Dear colleague,

The compact hexagon states of the kagome lattice fail to span its flat level, while the compact V-shaped states of your sawtooth lattice do span theirs. The two statements to be derived are these.

1. On a kagome torus of $N$ cells, the hexagon states supply $N-1$ independent states and two winding loops supply 2 more. The flat level therefore holds $N+1$ states, which forces a second band to touch it at $\Gamma$. The dispersion shows that the touching is quadratic, and the flat-band projector is discontinuous there.
2. In the sawtooth chain with $t'=\sqrt2\,t$, the $N$ compact states are complete, the gap is $2t$, and the projector elements change by the factor $-(2-\sqrt3)$ per cell.

## Premises and conventions

One atom without interactions moves among sites with one orbital each. The orbitals are orthonormal, all on-site energies are zero, and hopping connects nearest neighbours. Hopping enters the Hamiltonian with a plus sign,
$$H=\sum_{\langle ij\rangle}t_{ij}\big(|i\rangle\langle j|+|j\rangle\langle i|\big),\qquad t_{ij}>0 .$$
If your lattice realises the opposite sign on every bond, replace $H$ by $-H$. The eigenvectors, the projectors and the gap widths stay the same, and the flat band moves from the bottom of the spectrum to the top.

I write $\psi(i)$ for the amplitude on site $i$. Bloch states carry the factor $e^{i\mathbf k\cdot\mathbf R}$ of their cell $\mathbf R$.

## Kagome: the flat level as a set of triangle constraints

Let $\mathbf a_1,\mathbf a_2$ have length $a$ and enclose an angle of 60°. Cell $\mathbf R$ contains $A_{\mathbf R}$ at $\mathbf R$, $B_{\mathbf R}$ at $\mathbf R+\mathbf a_1/2$ and $C_{\mathbf R}$ at $\mathbf R+\mathbf a_2/2$. The torus has $L_1\times L_2=N$ cells with $L_1,L_2\ge3$, and every bond has hopping $t$.

Each cell has an upward and a downward triangle. Their amplitude sums are
$$U_{\mathbf R}=\psi(A_{\mathbf R})+\psi(B_{\mathbf R})+\psi(C_{\mathbf R}),$$
$$D_{\mathbf R}=\psi(A_{\mathbf R})+\psi(B_{\mathbf R-\mathbf a_1})+\psi(C_{\mathbf R-\mathbf a_2}).$$
Every site lies in one triangle of each kind, and every bond lies in one triangle. Expanding the squares therefore gives each $|\psi(i)|^2$ twice and each bond term once:
$$\sum_{\mathbf R}\big(|U_{\mathbf R}|^2+|D_{\mathbf R}|^2\big)=2\langle\psi|\psi\rangle+\frac1t\langle\psi|H|\psi\rangle .$$
With $M$ the linear map from site amplitudes to triangle sums, this reads
$$H=t\,(M^\dagger M-2).$$
Since $M^\dagger M$ is non-negative, no energy lies below $-2t$. A state has energy $-2t$ precisely when all its triangle sums vanish.

**Dimension of the level.** There are $2N$ constraints on $3N$ amplitudes. To find how many are independent, suppose that $\sum_{\mathbf R}(u_{\mathbf R}U_{\mathbf R}+d_{\mathbf R}D_{\mathbf R})$ vanishes for every $\psi$. The coefficients of $\psi(A_{\mathbf R})$, $\psi(B_{\mathbf R})$ and $\psi(C_{\mathbf R})$ give
$$u_{\mathbf R}+d_{\mathbf R}=0,\qquad u_{\mathbf R}+d_{\mathbf R+\mathbf a_1}=0,\qquad u_{\mathbf R}+d_{\mathbf R+\mathbf a_2}=0 .$$
Hence $d_{\mathbf R}$ is the same in all cells and $u_{\mathbf R}=-d_{\mathbf R}$. This is one relation, so $2N-1$ constraints are independent and
$$\dim(E=-2t)=3N-(2N-1)=N+1 .$$

## Kagome: naming the $N+1$ states

**Hexagons.** Put alternating signs on the six corners of the hexagon centred at $\mathbf R+(\mathbf a_1+\mathbf a_2)/2$:
$$|h_{\mathbf R}\rangle=|A_{\mathbf R+\mathbf a_2}\rangle-|A_{\mathbf R+\mathbf a_1}\rangle+|B_{\mathbf R}\rangle-|B_{\mathbf R+\mathbf a_2}\rangle+|C_{\mathbf R+\mathbf a_1}\rangle-|C_{\mathbf R}\rangle .$$
Each triangle that meets this hexagon contains two adjacent corners, with opposite signs. All triangle sums vanish, so $|h_{\mathbf R}\rangle$ has energy $-2t$.

Suppose $\sum_{\mathbf R}c_{\mathbf R}|h_{\mathbf R}\rangle=0$. The amplitude on $B_{\mathbf R}$ is $c_{\mathbf R}-c_{\mathbf R-\mathbf a_2}$, and that on $C_{\mathbf R}$ is $c_{\mathbf R-\mathbf a_1}-c_{\mathbf R}$. Both vanish, so $c_{\mathbf R}$ is constant. The amplitude on $A_{\mathbf R}$, which is $c_{\mathbf R-\mathbf a_2}-c_{\mathbf R-\mathbf a_1}$, then vanishes too. The $N$ hexagon states thus obey one relation, $\sum_{\mathbf R}|h_{\mathbf R}\rangle=0$, and $N-1$ of them are independent.

**Winding loops.** Take alternating signs along two straight lines that close around the torus:
$$|\ell_1\rangle=\sum_{m=0}^{L_1-1}\big(|A_{m\mathbf a_1}\rangle-|B_{m\mathbf a_1}\rangle\big),\qquad
|\ell_2\rangle=\sum_{m=0}^{L_2-1}\big(|A_{m\mathbf a_2}\rangle-|C_{m\mathbf a_2}\rangle\big).$$
Each triangle that meets such a line contains two neighbouring sites of it, with opposite signs. Both loops therefore have energy $-2t$.

**Independence.** Let $\Sigma_A,\Sigma_B,\Sigma_C$ be the sums of $\psi$ over the three sublattices. A hexagon state has one plus and one minus on each sublattice, so all three sums vanish for every combination of hexagons. For the loops,
$$(\Sigma_A,\Sigma_B,\Sigma_C)=(L_1,-L_1,0)\ \text{for }\ell_1,\qquad (L_2,0,-L_2)\ \text{for }\ell_2 .$$
These two vectors are linearly independent. No non-zero combination of the loops is therefore a combination of hexagons. The total is $(N-1)+2=N+1$, which equals the dimension found above, so the list is complete.

## Kagome: where and how the bands touch

A single band supplies one state for each of the $N$ allowed momenta. A level with $N+1$ states must therefore contain a state of another band. To locate it, set $k_1=\mathbf k\cdot\mathbf a_1$ and $k_2=\mathbf k\cdot\mathbf a_2$. For a Bloch state, the triangle constraints become
$$M(\mathbf k)=\begin{pmatrix}1&1&1\\1&e^{-ik_1}&e^{-ik_2}\end{pmatrix}.$$
The rows are parallel only if $e^{ik_1}=e^{ik_2}=1$. Each momentum other than $\Gamma$ thus has one solution, and $\Gamma$ has two. The extra state sits at $\Gamma$.

The count proves the touching but leaves its order open. For the order we need the dispersion. The matrices $M^\dagger M$ and $MM^\dagger$ share their non-zero eigenvalues, and
$$M(\mathbf k)M(\mathbf k)^\dagger=\begin{pmatrix}3&f\\f^*&3\end{pmatrix},\qquad f=1+e^{ik_1}+e^{ik_2}.$$
Its eigenvalues are $3\pm|f|$. The three bands are
$$E_0=-2t,\qquad E_\pm(\mathbf k)=t\,(1\pm|f|),$$
$$|f|^2=3+2\cos k_1+2\cos k_2+2\cos(k_1-k_2).$$
Near $\Gamma$ the cosines give $|f|^2=9-[k_1^2+k_2^2+(k_1-k_2)^2]+O(k^4)$. For two vectors of length $a$ at 60°, the bracket equals $\tfrac32a^2k^2$, where $k=|\mathbf k|$. Taking the root,
$$|f|=3-\tfrac14a^2k^2+O(k^4),\qquad E_-(\mathbf k)=-2t+\tfrac14\,t\,a^2k^2+O(k^4).$$
The touching is quadratic.

**Why it is singular.** I call a touching singular if the flat-band projector $P(\mathbf k)$ has no continuous extension to it. The Bloch sum $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|h_{\mathbf R}\rangle$ has the cell vector
$$v(\mathbf k)=\big(e^{-ik_2}-e^{-ik_1},\;1-e^{-ik_2},\;e^{-ik_1}-1\big),$$
$$|v|^2=9-|f|^2 .$$
The vector vanishes at $\Gamma$, which is the relation $\sum_{\mathbf R}|h_{\mathbf R}\rangle=0$ seen in momentum space. Elsewhere it spans the flat band, and $P=vv^\dagger/|v|^2$. To leading order near $\Gamma$,
$$P_{BB}(\mathbf k)\simeq\frac{k_2^2}{k_1^2+k_2^2+(k_1-k_2)^2}.$$
Approaching $\Gamma$ with $k_2=0$ gives 0, and approaching with $k_1=0$ gives $\tfrac12$. The projector has no limit at $\Gamma$.

This fixes the behaviour in real space on the infinite lattice. If the elements $P_{\alpha\beta}(\mathbf R)$ decayed exponentially, their Fourier series would converge uniformly, and its sum would be continuous at $\Gamma$. That contradicts the two limits. The kagome flat-band projector therefore does not decay exponentially, even though compact eigenstates exist.

## Sawtooth: the same construction with a gap

Your lattice has a base site $A_j$ and an apex site $B_j$ in cell $j$. The apex $B_j$ is joined to $A_j$ and $A_{j+1}$ with hopping $t'$, and neighbouring base sites are joined with hopping $t$. In units of the cell length, the Bloch Hamiltonian is
$$H(k)=\begin{pmatrix}2t\cos k&t'(1+e^{-ik})\\t'(1+e^{ik})&0\end{pmatrix},$$
and its energies obey
$$E^2-2tE\cos k-2t'^2(1+\cos k)=0 .$$

**Condition for flatness.** If $E$ does not depend on $k$, the terms with and without $\cos k$ vanish separately:
$$-2tE-2t'^2=0,\qquad E^2-2t'^2=0 .$$
The first gives $E=-t'^2/t$. Inserted in the second, it leaves $t'^2=2t^2$ for connected apexes, $t'\ne0$. Hence $t'=\sqrt2\,t$ and $E=-2t$. From here on I use this ratio.

**Triangle sums.** On a ring of $N\ge3$ cells define
$$T_j=\psi(A_j)+\psi(A_{j+1})+\sqrt2\,\psi(B_j).$$
In $\sum_j|T_j|^2$, each base site appears in two triangles with weight 1, and each apex in one triangle with weight 2. Both diagonal terms are thus 2. The cross terms are 1 on base bonds and $\sqrt2$ on apex bonds. With $T$ the map from $\psi$ to the sums $T_j$,
$$H=t\,(T^\dagger T-2).$$

**Gap.** Neighbouring triangles share one base site, so
$$(TT^\dagger)_{jj}=1+1+2=4,\qquad (TT^\dagger)_{j,j\pm1}=1 .$$
Plane waves diagonalise this matrix with eigenvalues $4+2\cos k$. They are the non-zero eigenvalues of $T^\dagger T$, and the two bands are
$$E_0=-2t,\qquad E_1(k)=2t\,(1+\cos k).$$
The upper band has its minimum, 0, at $k=\pi$. The gap is $0-(-2t)=2t$.

The gap between $E_0$ and $E_1(k)$ is plotted beside the kagome touching, in units of $t$, with $t'=\sqrt2\,t$ for the sawtooth chain and along the line $k_2=0$ for kagome. The kagome band $E_-$ comes down to the flat level at $\Gamma$, whereas the sawtooth band stays at least $2t$ above it and comes closest at the zone boundary.

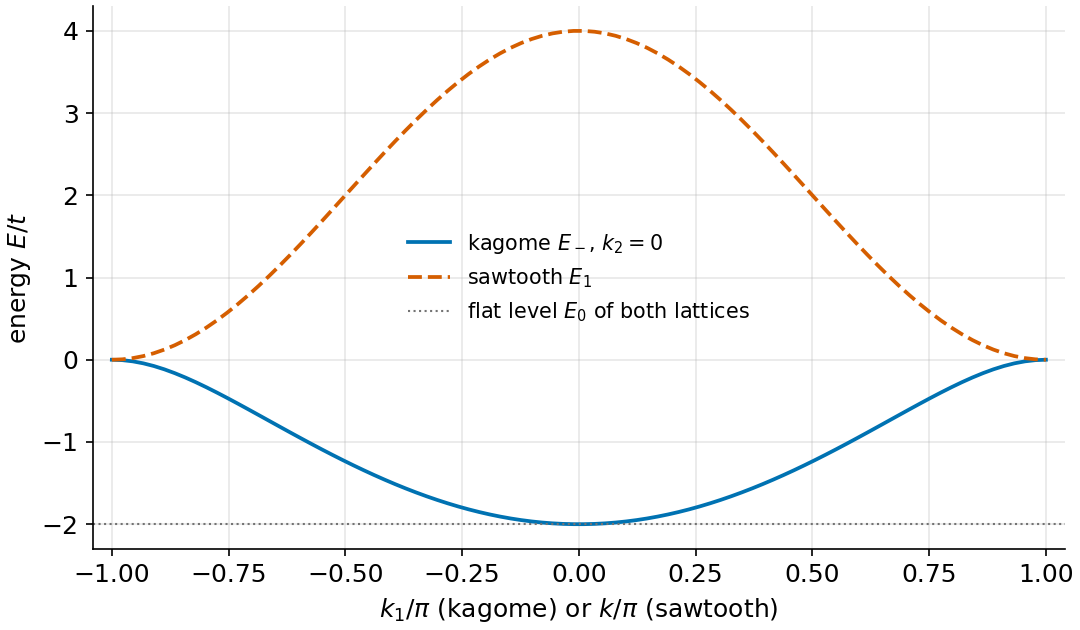

**Completeness.** No eigenvalue of $TT^\dagger$ is smaller than 2, so the $N$ constraints $T_j=0$ are independent. They leave $2N-N=N$ states at $-2t$. One compact solution per base site is
$$|w_j\rangle=\sqrt2\,|A_j\rangle-|B_{j-1}\rangle-|B_j\rangle .$$
It meets the triangles $j-1$ and $j$, and each sum is $\sqrt2-\sqrt2=0$. The overlaps are
$$G_{jj}=\langle w_j|w_j\rangle=4,\qquad G_{j,j\pm1}=\langle w_j|w_{j\pm1}\rangle=1 ,$$
because neighbouring states share one apex with equal signs. The eigenvalues of $G$ are again $4+2\cos k\ge2$. A vanishing combination of the $|w_j\rangle$ would be a zero mode of $G$, and there is none. The $N$ compact states are independent and fill the $N$-dimensional level.

The contrast with kagome lies in this norm. The kagome norm $9-|f|^2$ vanishes at $\Gamma$, whereas the sawtooth norm $4+2\cos k$ vanishes nowhere.

## Sawtooth: the projector in closed form

Take the infinite chain. The $|w_j\rangle$ are not orthogonal, so the projector onto their span needs the inverse overlap matrix:
$$P=\sum_{j,l}|w_j\rangle\,(G^{-1})_{jl}\,\langle w_l| .$$
Indeed $P|w_m\rangle=\sum_{j,l}|w_j\rangle(G^{-1})_{jl}G_{lm}=|w_m\rangle$, and $P$ annihilates every vector orthogonal to all $|w_l\rangle$. By translation symmetry $(G^{-1})_{jl}=g_{j-l}$, where
$$g_{n+1}+4g_n+g_{n-1}=\delta_{n0}.$$
For $n\ne0$, the ansatz $g_n=C\,r^{|n|}$ requires $r^2+4r+1=0$, with roots $-2\pm\sqrt3$. The bounded inverse needs $|r|<1$, so
$$r=-q,\qquad q=2-\sqrt3 .$$
At $n=0$ the equation reads $C(4-2q)=1$. Since $4-2q=2\sqrt3$,
$$g_n=\frac{(-q)^{|n|}}{2\sqrt3}.$$

The site elements follow from the amplitudes of $|w_j\rangle$. A base site occurs in one compact state with amplitude $\sqrt2$, so
$$\langle A_{j+n}|P|A_j\rangle=2g_n=\frac{(-q)^{|n|}}{\sqrt3}.$$
An apex $B_j$ occurs in $w_j$ and $w_{j+1}$ with amplitude $-1$. Using the recursion,
$$\langle B_{j+n}|P|B_j\rangle=2g_n+g_{n+1}+g_{n-1}=\delta_{n0}-2g_n .$$
For a base site and an apex on its right, with $l\ge0$,
$$\langle B_{j+l}|P|A_j\rangle=-\sqrt2\,(g_l+g_{l+1})=-\frac{1-q}{\sqrt6}\,(-q)^l .$$
Reflection about $A_j$ maps $B_{j+l}$ to $B_{j-1-l}$ and gives the same value on the left. Each further cell multiplies every element by $-q$, apart from the on-site term $\delta_{n0}$. The magnitude decays as $(2-\sqrt3)^n$, and the sign alternates.

## What a released atom shows

Place one atom on $A_0$ of the infinite chain and let it evolve for a time $\tau$. Set $\theta=t\tau/\hbar$. The flat part of the state acquires the common phase $e^{2i\theta}$. The remaining part lies in the upper band, whose weight on base sites is
$$1-\frac{2}{4+2\cos k}=\frac{1+\cos k}{2+\cos k}.$$
The amplitude on $A_n$ is therefore
$$\psi_n(\theta)=e^{2i\theta}\frac{(-q)^{|n|}}{\sqrt3}+d_n(\theta),$$
$$d_n(\theta)=\frac1\pi\int_0^\pi\frac{1+\cos k}{2+\cos k}\,\cos(nk)\,e^{-2i\theta(1+\cos k)}\,dk .$$
With $\varepsilon=2(1+\cos k)$ as the variable, $d_n$ is the Fourier transform of an integrable function of $\varepsilon$. By the Riemann–Lebesgue lemma it vanishes as $\theta\to\infty$. The occupation of each base site then approaches
$$|\psi_n|^2\to\frac{q^{2|n|}}{3}.$$
The sum of the limiting occupations over all base and apex sites is $\langle A_0|P^2|A_0\rangle=\langle A_0|P|A_0\rangle=1/\sqrt3$. This is the probability that stays bound near the starting site. Reversing the sign of $H$ turns $\psi_n$ into its complex conjugate, because $H$ and the initial state are real, so the occupations do not depend on the sign convention.

## Numbers for a sawtooth optical lattice

Take a model lattice with an assumed base hopping $t/h$ of 100 Hz. Flatness requires an apex hopping $t'/h$ of 141 Hz. The gap $2t$ corresponds to 200 Hz, or to a temperature $2t/k_B$ of 9.60 nK. The decay factor is $q=$ 0.268, and the bound probability is 0.577.

For a chosen hold time of 50 ms, $\theta=$ 31.4. The table lists the projector element, the limiting occupation and the occupation at this hold time, the last from the full $\psi_n(\theta)$ on the infinite chain.

| Base site | $\langle A_n\vert P\vert A_0\rangle$ | Occupation, $\theta\to\infty$ | Occupation at hold time |
|---|---|---|---|
| $A_0$ | 0.577 | 0.333 | 0.361 |
| $A_1$ | −0.155 | 0.0239 | 0.0176 |
| $A_2$ | 0.0415 | 0.00172 | 0.00482 |

The last two columns differ by the contribution of $d_n(\theta)$, which vanishes in the long-time limit.